MULTI-LEVEL AND ANOMALOUS TELEGRAPH SIGNALS FROM A RATE MATRIX
A self-study guide: temporary noise after negative bias stress in a pFET

1. Three states, two current levels

Take a model hole trap in the gate oxide of a pFET. It has three states:

C: positively charged
M: neutral, metastable
G: neutral, ground state

The magnitude of the drain current is I₀ when the trap is neutral and I₀ − δ when it is charged. M and G therefore give the same current, and G is hidden behind M.

The transitions form a line, C ⇄ M ⇄ G, with these rates:

C → M: ε (hole emission)
M → C: κ (hole capture)
M → G: γ (relaxation)
G → M: η (return)

Stress has ended and the gate stays at a fixed read voltage, so the four rates are constant. All are positive. The assumed values are ε = 40 s⁻¹, κ = 60 s⁻¹, γ = 4 s⁻¹, η = 0.2 s⁻¹ and δ = 2 nA. All numbers below belong to this model.

Let p be the column of probabilities in the order C, M, G. Then dp/dt = W p, where the entry W_ij with i ≠ j is the rate from j to i:

W =
[ −ε,   κ,        0 ]
[  ε,  −(κ+γ),    η ]
[  0,   γ,       −η ]

Each column sums to zero, which conserves probability.

PAUSE. The current has two levels. Predict how many relaxation rates its noise contains.

2. The relaxation rates

The number of states sets the number of rates. Solutions of the form exp(−rt) require det(W + r·1) = 0, which gives

r (r² − Σr + Q) = 0,
Σ = ε + κ + γ + η,
Q = εγ + εη + κη.

The root r = 0 is the stationary state. The other two are

r₁ = [Σ − √(Σ² − 4Q)]/2,
r₂ = [Σ + √(Σ² − 4Q)]/2.

They are real and distinct because Σ² − 4Q = (ε + κ − γ − η)² + 4κγ > 0. They are positive because Σ and Q are positive. Here r₁ = 1.76 s⁻¹ and r₂ = 102 s⁻¹.

The stationary probabilities follow from W p = 0:

p_C = κη/Q = 0.0667,
p_M = εη/Q = 0.0444,
p_G = εγ/Q = 0.889.

They satisfy εp_C = κp_M and γp_M = ηp_G. Each forward flow equals its reverse flow, so the chain obeys detailed balance.

PAUSE. Two exponentials need two weights. Which two facts about the signal at zero lag would fix them?

3. The weights and the spectrum

Let R(τ) be the stationary autocovariance of the current, with τ ≥ 0. The current differs from I₀ in state C alone, so

R(τ) = δ² p_C [P_CC(τ) − p_C] = a₁ exp(−r₁τ) + a₂ exp(−r₂τ),

where P_CC(τ) is the probability of being in C a time τ after being in C. At short lag P_CC = 1 − ετ + …, because the trap leaves C at rate ε. The value and the slope at zero lag then give

a₁ + a₂ = δ² p_C (1 − p_C),
a₁r₁ + a₂r₂ = δ² p_C ε.

Solving this pair:

a₁ = δ² p_C [(1 − p_C) r₂ − ε]/(r₂ − r₁) = 0.147 nA²,
a₂ = δ² p_C [ε − (1 − p_C) r₁]/(r₂ − r₁) = 0.102 nA².

Define the one-sided spectrum for f ≥ 0, with ω = 2πf, by

S(f) = 4 ∫₀^∞ R(τ) cos(ωτ) dτ.

Each exponential becomes a Lorentzian:

S(f) = 4a₁r₁/(r₁² + ω²) + 4a₂r₂/(r₂² + ω²).

As f → 0 the slow term tends to 4a₁/r₁ = 0.335 nA² s and the fast term to 4a₂/r₂ = 0.00397 nA² s. The slow term dominates this limit, although both terms come from one trap with one step height.

S(f) is plotted against frequency together with its slow and fast terms, for ε = 40 s⁻¹, κ = 60 s⁻¹, γ = 4 s⁻¹, η = 0.2 s⁻¹ and δ = 2 nA. The slow term is the larger at low frequency and the fast term at high frequency. They cross at f = 2.6 s⁻¹, and beyond the crossing the fast term holds the spectrum up as a shoulder.

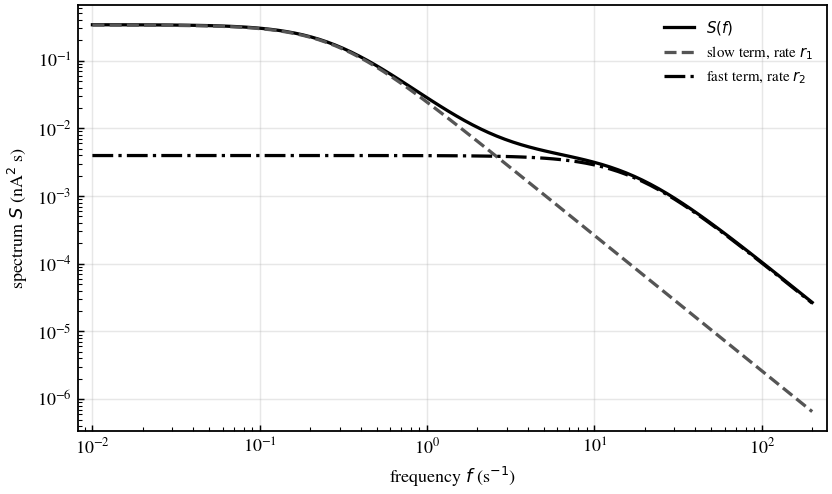

PAUSE. Set γ = 0, so that M can no longer reach G. What should happen to the spectrum of a trap that starts in C or M?

It should reduce to that of a two-state trap. The formulas agree. With γ = 0 the rates are ε + κ and η, and p_C = κ/(ε + κ). Take η < ε + κ, so that r₁ = η and r₂ = ε + κ. Then (1 − p_C) r₂ − ε = 0 and a₁ vanishes. One Lorentzian with rate ε + κ remains.

4. Comparison with the general statement

Now take any finite connected chain of n states with constant rates, stationary probabilities π_i and detailed balance, W_ij π_j = W_ji π_i. Let the signal be y_i in state i. Define

K_ij = −W_ij √(π_j/π_i).

PAUSE. What does detailed balance do to K?

It makes K symmetric, so K has real eigenvalues r_k and orthonormal eigenvectors u_k. For any vector v, put φ_i = v_i/√π_i. Then

vᵀKv = ½ Σ_(i≠j) W_ij π_j (φ_i − φ_j)² ≥ 0.

This vanishes when all φ_i are equal and, since the chain is connected, in no other case. Hence there is one zero eigenvalue, with eigenvector components √π_i, and n − 1 positive ones.

Let z_i = y_i √π_i. The autocovariance is zᵀ exp(−Kτ) z minus the squared mean. The zero mode contributes (Σ y_i π_i)², which is the squared mean, and cancels. What remains is

R(τ) = Σ_k a_k exp(−r_k τ), with a_k = (z·u_k)² ≥ 0,
S(f) = Σ_k 4a_k r_k/(r_k² + ω²),

where k runs over the n − 1 nonzero rates. Detailed balance thus makes every weight a square.

Test this on the three-state trap. Its symmetric matrix is

K =
[  ε,        −√(εκ),     0      ]
[ −√(εκ),     κ+γ,      −√(γη)  ]
[  0,        −√(γη),     η      ]

A constant offset in y changes no weight for r_k > 0, so use y = −δ in C and zero elsewhere. The first and last rows of K u = r u give the component ratios u_M/u_C = (ε − r)/√(εκ) and u_G/u_M = √(γη)/(η − r), provided r ≠ η. After normalisation,

a_k = δ² p_C / { 1 + [(ε − r_k)²/(εκ)] · [1 + γη/(η − r_k)²] }.

This form is visibly positive. It gives a₁ = 0.147 nA² and a₂ = 0.102 nA², in agreement with section 3, where no eigenvector was used.

5. Dwell times reveal the hidden state

PAUSE. Record how long the current stays at each level. Which level has a single-exponential dwell time?

The charged level does. It consists of one state, which is left at rate ε, so its dwell time exceeds t with probability exp(−εt) and has mean 25.0 ms.

The neutral level consists of M and G. Each neutral dwell begins in M and ends on return to C. With C removed, the decay rates of the pair M, G obey

λ² − (κ + γ + η)λ + κη = 0.

Call the roots λ₁ < λ₂. The probability that a neutral dwell exceeds t is

F(t) = b₁ exp(−λ₁t) + b₂ exp(−λ₂t).

It starts at F(0) = 1 with slope −κ, since M is left for C at rate κ. Therefore

b₁ = (λ₂ − κ)/(λ₂ − λ₁),
b₂ = (κ − λ₁)/(λ₂ − λ₁).

At λ = κ the quadratic equals −κγ < 0, so κ lies between the roots and both weights are positive. The dwell time is bi-exponential:

Short part: weight b₂ = 0.937, time constant 1/λ₂ = 15.6 ms
Long part: weight b₁ = 0.0629, time constant 1/λ₁ = 5.33 s

The dwell rates λ differ from the spectral rates r. The former describe escape from a level, the latter relaxation of the whole chain.

6. Why the noise is temporary

Assume that stress leaves the trap in C at time zero. It switches between C and M until it first reaches G.

PAUSE. At each visit to M the trap chooses between C and G. How many charged dwells do you expect before it reaches G?

The choice is C with probability κ/(κ + γ) and G with probability γ/(κ + γ). The number of charged dwells is thus geometrically distributed, with mean

1 + κ/γ = 16.0.

A charged dwell lasts 1/ε on average and a visit to M lasts 1/(κ + γ). There are equally many of each, so the mean time to reach G is

T_burst = (1 + κ/γ)[1/ε + 1/(κ + γ)] = (ε + κ + γ)/(εγ) = 0.650 s.

From G, let T_G be the mean time to the next capture, and T_M the same time starting from M. Then

T_G = 1/η + T_M,
T_M = 1/(κ + γ) + [γ/(κ + γ)] T_G,

with the solution T_G = (κ + γ + η)/(κη) = 5.35 s. The signal is a burst, a long silence, then another burst.

Suppose the record continues for an assumed 1 s after the trap reaches G. A new capture requires leaving G first, so the record stays silent with probability at least exp(−ηt) = 0.819 for t equal to that duration. In such a silent record the noise appears to have died out, although the chain will return to C.

The same weights describe the average recovery. Over many repetitions, each started in C, the mean current reduction is

δ P_CC(t) = δp_C + [a₁ exp(−r₁t) + a₂ exp(−r₂t)]/(δp_C).

The record just after stress is not stationary, whereas S(f) in section 3 belongs to the stationary chain.

7. Many levels from independent traps

Now take M independent two-state traps whose current steps δ_j add. Each trap is charged or neutral, so there are 2^M joint states. They give 2^M distinct levels if no two different sets of traps have the same total step, and fewer otherwise.

Let trap j have capture rate κ_j, emission rate ε_j, total rate g_j = κ_j + ε_j and charged probability p_j = κ_j/g_j.

PAUSE. Two such traps form a four-state chain with three nonzero rates. How many Lorentzians appear in the current noise?

Assume these values:

Trap 1: δ₁ = 2 nA, κ₁ = 10 s⁻¹, ε₁ = 30 s⁻¹
Trap 2: δ₂ = 3 nA, κ₂ = 2 s⁻¹, ε₂ = 3 s⁻¹

The current reductions are 0, 2 nA, 3 nA and 5.00 nA, so there are four levels. The nonzero rates are g₁ = 40.0 s⁻¹, g₂ = 5.00 s⁻¹ and g₁ + g₂ = 45.0 s⁻¹.

Autocovariances of independent signals add:

R(τ) = δ₁²p₁(1 − p₁) exp(−g₁τ) + δ₂²p₂(1 − p₂) exp(−g₂τ).

The weights are 0.750 nA² and 2.16 nA², and the mode with rate g₁ + g₂ has weight zero. Two Lorentzians appear. This agrees with the general statement, which requires a_k ≥ 0 and allows zeros.

The two cases are now separated. Two independent traps produced four levels and two Lorentzians. One trap with a hidden state produced two levels and two Lorentzians, and its bi-exponential neutral dwell time exposes the third state.